# Compound nucleation in a steep gradient: margin comments on a two-cell model

**1. On "consider a nucleus in the interdiffusion zone".** The setting is AuSn₄ forming in the melt at a gold finish just wetted by tin. Let $y$ be the atomic fraction of Au in the melt and $z$ the distance from the plane where $y=1/5$, counted positive towards the gold. The premises are:

- The profile is linear and fixed in time: $y=1/5+Gz$ with $G\ge 0$.
- The nucleus inherits the composition of the melt it replaces. No atoms are redistributed.
- Per volume, turning melt into compound at composition $y$ costs $-g+\tfrac{\kappa}{2}(y-\tfrac15)^2$, with $g,\kappa>0$.
- Every outer face costs $\sigma>0$ per area. The nucleus touches no wall, and stress is left out.

**2. On "the gradient adds a term in $r^5$".** Take a cube of edge $2r$ centred on $z=0$, with two faces normal to $z$. Cut it at $z=0$ into two cells of volume $4r^3$, and give each cell its mean composition, $1/5\pm Gr/2$. The cut itself costs nothing. The half-edge $r$ plays the part of the radius. Adding the faces and both cells gives

$$E(r)=24\sigma r^2-8g\,r^3+2\cdot4r^3\cdot\frac{\kappa}{2}\left(\frac{Gr}{2}\right)^2=24\sigma r^2-8g\,r^3+\kappa G^2r^5 .$$

This is exactly the general form

$$E=ar^2-br^3+qG^2r^5,\qquad a=24\sigma,\quad b=8g,\quad q=\kappa .$$

Three powers of $r$ come from the volume and two from the squared composition offset. A single cell would have mean composition $1/5$ and hence $q=0$, so two cells are the smallest number that shows the effect.

**3. On "no term linear in $G$".** Shift the centre of the cube to $z=s$. The offsets become $G(s\pm r/2)$, and their mean square is $G^2(s^2+r^2/4)$. The shift therefore adds $4\kappa G^2s^2r^3\ge0$. The centred position is the cheapest one, and there the terms linear in $G$ are absent.

**4. On "it follows that a minimum exists".** Measure size by $x=br/a$ and energy by $a^3/b^2$:

$$e(x)=x^2-x^3+\lambda x^5,\qquad \lambda=\frac{qG^2a^2}{b^3}.$$

The slope can be written as

$$e'(x)=5x^4\,[\lambda-S(x)],\qquad S(x)=\frac{3x-2}{5x^3}.$$

Since $S'(x)=6(1-x)/(5x^4)$, the function $S$ rises from $-\infty$ to its maximum $S(1)=1/5$, then falls towards zero from above. There are three cases for $G>0$:

- For $0<\lambda<1/5$, $S$ crosses $\lambda$ twice. The slope is positive, then negative, then positive: a barrier at $x<1$ and a local minimum at $x>1$.
- For $\lambda=1/5$, the two merge into a level inflection at $x=1$.
- For $\lambda>1/5$, the energy rises at every size.

Hence a barrier followed by a local minimum exists exactly for

$$0<G^2<G_{\rm ex}^2=\frac{b^3}{5a^2q}.$$

The lower bound matters: at $G=0$ there is a barrier, but beyond it the energy falls without end and no minimum follows.

**5. On "the minimum is stable".** Existence and negative energy are separate questions. Write

$$e(x)=x^5\,[\lambda-N(x)],\qquad N(x)=\frac{x-1}{x^3}.$$

The maximum of $N$ is $N(3/2)=4/27$. Negative energies therefore occur exactly when $\lambda<4/27$. For $G>0$ the energy is positive at small $x$ and grows without bound at large $x$, so its lowest negative value lies at the local minimum of comment 4. The condition is

$$0<G^2<G_{\rm neg}^2=\frac{4b^3}{27a^2q},\qquad \frac{G_{\rm neg}^2}{G_{\rm ex}^2}=\frac{20}{27}.$$

Between the two thresholds the nucleus has a local minimum, but its energy lies above that of the melt without a nucleus.

**6. On "the cubic is solved numerically".** It has a closed solution. Set $u=G/G_{\rm ex}$, so that $5\lambda=u^2$, and put $x=(2/u)\sin\varphi$. Then

$$2-3x+u^2x^3=2-\frac{2}{u}\sin3\varphi .$$

The stationary sizes satisfy $\sin3\varphi=u$. For $0<u<1$ the two positive ones are

$$x_{\rm b}=\frac2u\sin\frac{\arcsin u}{3},\qquad x_{\rm m}=\frac2u\sin\frac{\pi-\arcsin u}{3}.$$

The first is the barrier, the second the minimum. The product of the three roots is $-2/u^2$, so the third root is negative and describes no nucleus.

Putting $x_{\rm b}$ and $x_{\rm m}$ into $e(x)$ gives the energies of the barrier and the minimum, plotted here against $u$; in these units no other parameter remains. The energy of the minimum rises steeply with the gradient, passes that of the melt without a nucleus at $G_{\rm neg}$, and meets the slowly rising barrier at $u=1$.

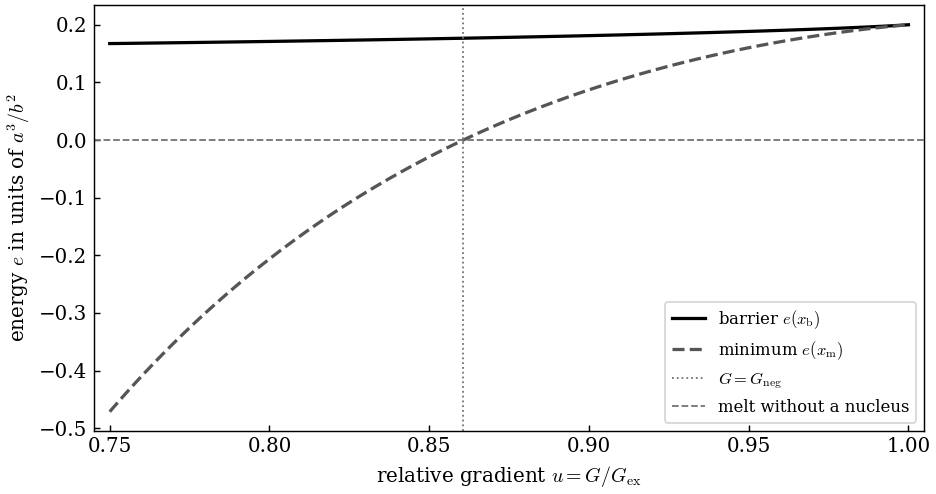

**7. On "for typical values".** The two-cell model gives

$$G_{\rm ex}^2=\frac{8g^3}{45\,\sigma^2\kappa},\qquad \frac ab=\frac{3\sigma}{g}.$$

Take the assumed parameters $\sigma=$ 0.05 J/m², $g=$ 2 × 10⁸ J/m³ and $\kappa=$ 2 × 10¹⁰ J/m³. All numbers below belong to this model. The unit of size is $a/b=$ 0.750 nm and the unit of energy is $a^3/b^2=$ 4.21 eV. The thresholds are $G_{\rm ex}=$ 0.169 nm⁻¹ and $G_{\rm neg}=$ 0.145 nm⁻¹, with $G$ in atomic fraction per length.

Three gradients, one in each range, give:

| $G$ (nm⁻¹) | $u$ | barrier $r$ (nm) | barrier $E$ (eV) | minimum $r$ (nm) | minimum $E$ (eV) |
|---|---|---|---|---|---|
| 0.12 | 0.712 | 0.550 | 0.695 | 1.49 | −3.21 |
| 0.16 | 0.949 | 0.639 | 0.793 | 0.933 | 0.668 |
| 0.18 | 1.07 | none | none | none | none |

The first minimum lies below the melt, the second above it, and in the third row the energy rises with every increase in size. At both minima $Gr<1/5$, so the profile stays between pure tin and pure gold throughout the cube.

**8. On "the gradient raises the barrier".** At a stationary size the change of $x$ with $\lambda$ does not contribute to first order, so $de/d\lambda=x^5>0$. The barrier grows with the gradient, but by a bounded amount. As $G\to0$ it tends to $e(2/3)=4/27$; as $G\to G_{\rm ex}$ it tends to $1/5$. The full increase is a factor $27/20$. Beyond $G_{\rm ex}$ nucleation is suppressed because no larger size is left at which the nucleus could rest.

**9. On "up to a geometrical factor".** Cut the same cube into $n$ equal slices normal to $z$. The mean square of the slice centres is $\tfrac{r^2}{3}(1-1/n^2)$, which gives

$$q_n=\frac{4\kappa}{3}\left(1-\frac1{n^2}\right).$$

One slice gives zero, two give $\kappa$, and the continuous profile gives $4\kappa/3$. For a sphere of radius $r$ with the continuous profile, $a=4\pi\sigma$, $b=4\pi g/3$ and $q=2\pi\kappa/15$. The comparison with the general statement is:

| nucleus | $G_{\rm ex}^2\,\sigma^2\kappa/g^3$ | $G_{\rm neg}^2/G_{\rm ex}^2$ |
|---|---|---|
| cube, two cells | 8/45 | 20/27 |
| cube, continuous profile | 2/15 | 20/27 |
| sphere, continuous profile | 2/9 | 20/27 |

Shape and slicing enter through $a$, $b$ and $q$ and move both thresholds together. Their ratio, $G_{\rm neg}/G_{\rm ex}=$ 0.861, follows from the powers 2, 3 and 5 alone. The two-cell model thus obeys the general statement exactly, while its value of $G_{\rm ex}$ exceeds that of the continuous cube by the factor $2/\sqrt3$.